Dear colleague,

Three ionisation energies let us infer the first-order electron repulsion energy of Li⁺ and test its calculation. Take these readings for Li⁺ and two isoelectronic neighbours, made up for the exercise, with independent errors of standard deviation $\sigma$ = 0.03 eV.

| Ion | $Z$ | $I_Z$ (eV) |
|---|---|---|
| Li⁺ | 3 | 75.66 |
| Be²⁺ | 4 | 153.88 |
| B³⁺ | 5 | 259.36 |

**Model.** Assume nonrelativistic electrons and a fixed point nucleus of charge $Z$, and use atomic units, with the hartree $E_h$ = 27.211 eV. Substituting $\mathbf r_i\to\mathbf r_i/Z$ turns the Hamiltonian into

$$H=Z^2\left[\sum_{i=1}^2\left(-\frac12\nabla_i^2-\frac1{r_i}\right)+\frac{1}{Z\,r_{12}}\right].$$

Perturbation theory in $1/Z$ about the nondegenerate $1s^2$ singlet gives

$$E=-Z^2+E_1Z+E_2+E_3/Z+\dots,$$

with coefficients independent of $Z$. Ionisation leaves a hydrogenic ion of energy $-Z^2/2$, so

$$y_Z\equiv\frac{Z^2}{2}-\frac{I_Z}{E_h}=E_1Z+E_2+E_3/Z+\dots$$

Our model keeps $E_1$ and $E_2$ as unknowns and sets the later coefficients to zero.

**Inversion.** Your readings give $y_3$ = 1.7195, $y_4$ = 2.3450 and $y_5$ = 2.9687, each with error $s=\sigma/E_h$ = 0.0011. Minimising $\sum_Z(y_Z-E_1Z-E_2)^2$ yields

$$\hat E_1=\frac{y_5-y_3}{2},\qquad \hat E_2=\frac{7y_3+y_4-5y_5}{3}.$$

**Errors.** For independent readings, two combinations $\sum w_Zy_Z$ and $\sum w'_Zy_Z$ have covariance $s^2\sum w_Zw'_Z$. Hence

$$\operatorname{var}\hat E_1=\frac{s^2}{2},\qquad \operatorname{var}\hat E_2=\frac{25s^2}{3},\qquad \operatorname{cov}(\hat E_1,\hat E_2)=-2s^2.$$

The results are $\hat E_1$ = 0.6246 ± 0.0008 and $\hat E_2$ = -0.154 ± 0.003, with correlation coefficient -0.98. The weights sum to 0 and 1 respectively, so an offset $\delta$ common to all readings leaves $\hat E_1$ unchanged and shifts $\hat E_2$ by $-\delta/E_h$.

**Truncation.** The second difference $d=y_3-2y_4+y_5$ vanishes in our model and has error $\sqrt6\,s$. You find $d$ = -0.0018 ± 0.0027, compatible with zero. A term $E_3/Z$ would contribute $E_3/30$ to $d$ and $-E_3/15$ to $\hat E_1$. With $E_3$ free, the estimate of $E_1$ therefore becomes $\hat E_1+2d$ = 0.621 ± 0.005. Since $d$ and $\hat E_1$ are uncorrelated, its variance is $s^2/2+24s^2=49s^2/2$: the extra unknown multiplies the error by seven.

**Prediction.** First-order theory gives $E_1=\langle1/r_{12}\rangle$, with both electrons in the orbital $e^{-r}/\sqrt\pi$. By Gauss's law, one electron's cloud gives the other the potential energy

$$V(r)=\frac1r\int_0^r4t^2e^{-2t}\,dt+\int_r^\infty4te^{-2t}\,dt=\frac{1-(1+r)e^{-2r}}{r}.$$

Averaging over the second electron,

$$E_1=\int_0^\infty4r^2e^{-2r}V(r)\,dr=1-\frac14-\frac18=\frac58.$$

Both estimates agree with this value within their standard errors.

**Back to Li⁺.** Fixing $E_1=5/8$ in the two-parameter model leaves

$$\hat E_2=\frac{y_3+y_4+y_5}{3}-\frac52,$$

with error $s/\sqrt3$, five times smaller than before. Its value, -0.1556 ± 0.0006, is negative, as a second-order ground-state shift must be.

A constant gap of 0.1556 separates the first-order line $5Z/8$ from the parallel line $5Z/8+\hat E_2$, on which your three values of $y_Z$, plotted against $Z$, lie within their errors. The calculated slope $E_1=5/8$ thus accounts for the change from ion to ion, and only the downward shift is fitted. The error of each point, $s$ = 0.0011, is too small to see on this scale.

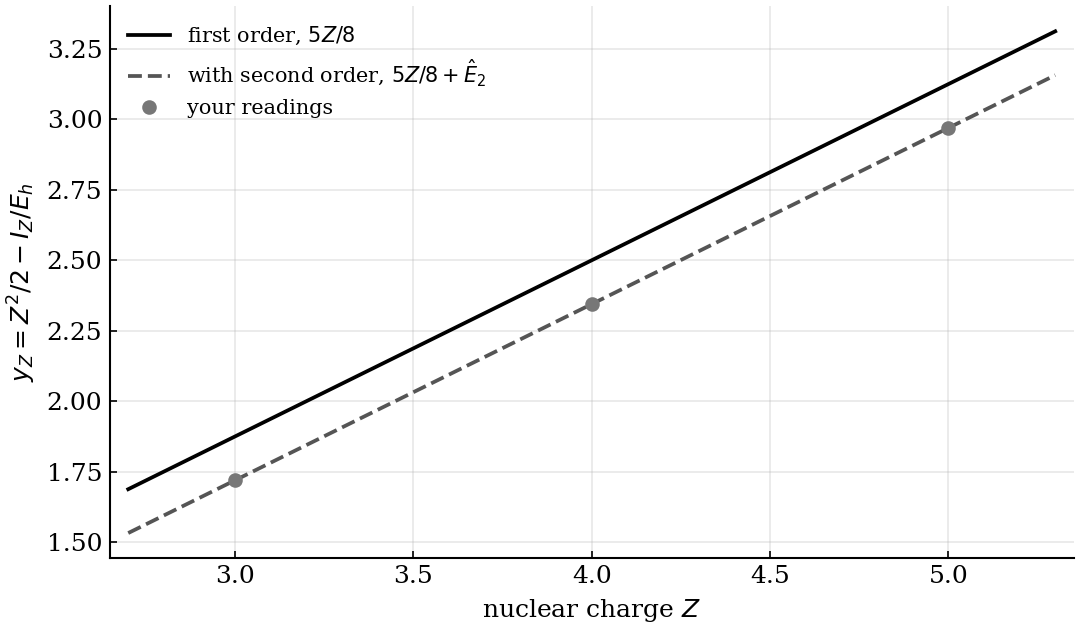

Through first order, the ionisation energy of Li⁺ is $(9/2-15/8)E_h$ = 71.43 eV. The inferred second-order term adds 4.23 eV, giving 75.66 eV, within $\sigma$ of your reading. The model's ground-state energy of Li⁺ is then $-9+15/8+\hat E_2$ = -7.2806 ± 0.0006 hartree.

Yours,
a theorist